QUESTION: Which slope does downhill funnelling select?

I am modelling mounds on a metal (001) film grown at 160 K. The flanks are straight, parallel, equally spaced steps of height a, separated by terraces of width w. Atoms arrive uniformly at a flux F = 0.1 nm⁻² s⁻¹. An atom landing within a distance c of the descending edge goes down and is incorporated at that edge. Every other atom attaches to the ascending step of its terrace. Nothing evaporates, no islands form on the terraces, and w ≥ c. I assume a = 0.18 nm and c = 0.5 nm. At which slope a/w does the mound stop steepening?

ANSWER

The selected slope is a/(2c). A tempting argument gives a different value, so here it is first, with its error.

Wrong attempt (the result is false)

1. Steepening stops when the uphill current vanishes.
2. Uphill motion comes from atoms landing farther than c from the descending edge, a strip of width w − c.
3. The current therefore vanishes when w = c, because then all atoms descend.
4. The slope is a/c = 0.360.

The symptom

At w = c every atom moves downhill, by c/2 on average. Displacements of one sign cannot add up to zero. The net current there is −Fc/2, counted positive uphill, so atoms are still being carried away from the summit.

The faulty line

Line 3 removes the uphill atoms and ignores the downhill ones. Zero net current requires the two contributions to cancel.

Mended derivation

Let x be the horizontal distance from the ascending step, so the descending edge is at x = w. An atom displaced by d contributes d/w to the current averaged over one terrace. J is this current per unit step length, positive uphill.

Atoms with 0 < x < w − c move uphill by x:
J↑ = (F/w) ∫₀^(w−c) x dx = F(w − c)²/(2w)

Atoms with w − c < x < w move downhill by w − x:
J↓ = (F/w) ∫_(w−c)^w (w − x) dx = Fc²/(2w)

The difference is
J = J↑ − J↓ = F(w² − 2wc)/(2w) = F(w − 2c)/2

It vanishes at w = 2c, which gives the slope

m* = a/(2c)

Is this slope stable? Let X point uphill along the flank, h be the height and Ω the volume per atom. For slopes m = ∂h/∂X that vary slowly over a terrace, J(m) = F(a/m − 2c)/2, and conservation of atoms gives

∂h/∂t = ΩF − Ω ∂J/∂X

At m*, dJ/dm = −2Fc²/a. A small height disturbance η then obeys

∂η/∂t = (2ΩFc²/a) ∂²η/∂X²

The coefficient is positive, so ripples decay. On shallower flanks J > 0: atoms flow towards the summit from both sides and the mound steepens. On steeper flanks J < 0 and it flattens.

The net current J falls with increasing slope, crosses zero at m* = a/(2c) and is negative at the right end of the curve, where w = c. The plot shows J(m) for F = 0.1 nm⁻² s⁻¹, with a = 0.18 nm and c = 0.5 nm held fixed.

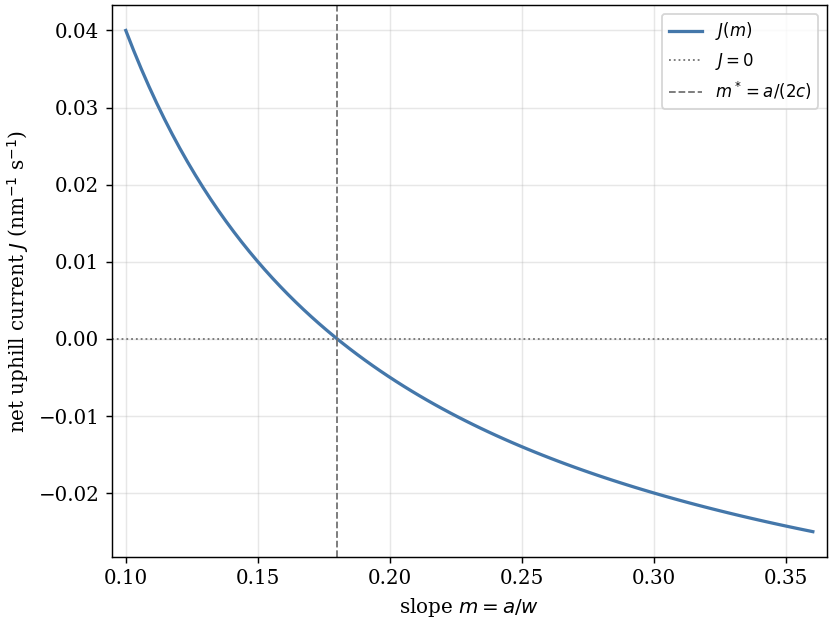

Size of the error

For your assumed a and c:

Correct: w = 1 nm, slope 0.180, angle 10.2°
Wrong: w = 0.5 nm, slope 0.360, angle 19.8°

The wrong slope is twice the correct one, and the angle is too large by 9.6°. At the wrong slope a downhill current of 0.0250 nm⁻¹ s⁻¹ remains. Once c and the attachment rule are fixed, the temperature does not enter J. These numbers belong to the model with your assumed lengths.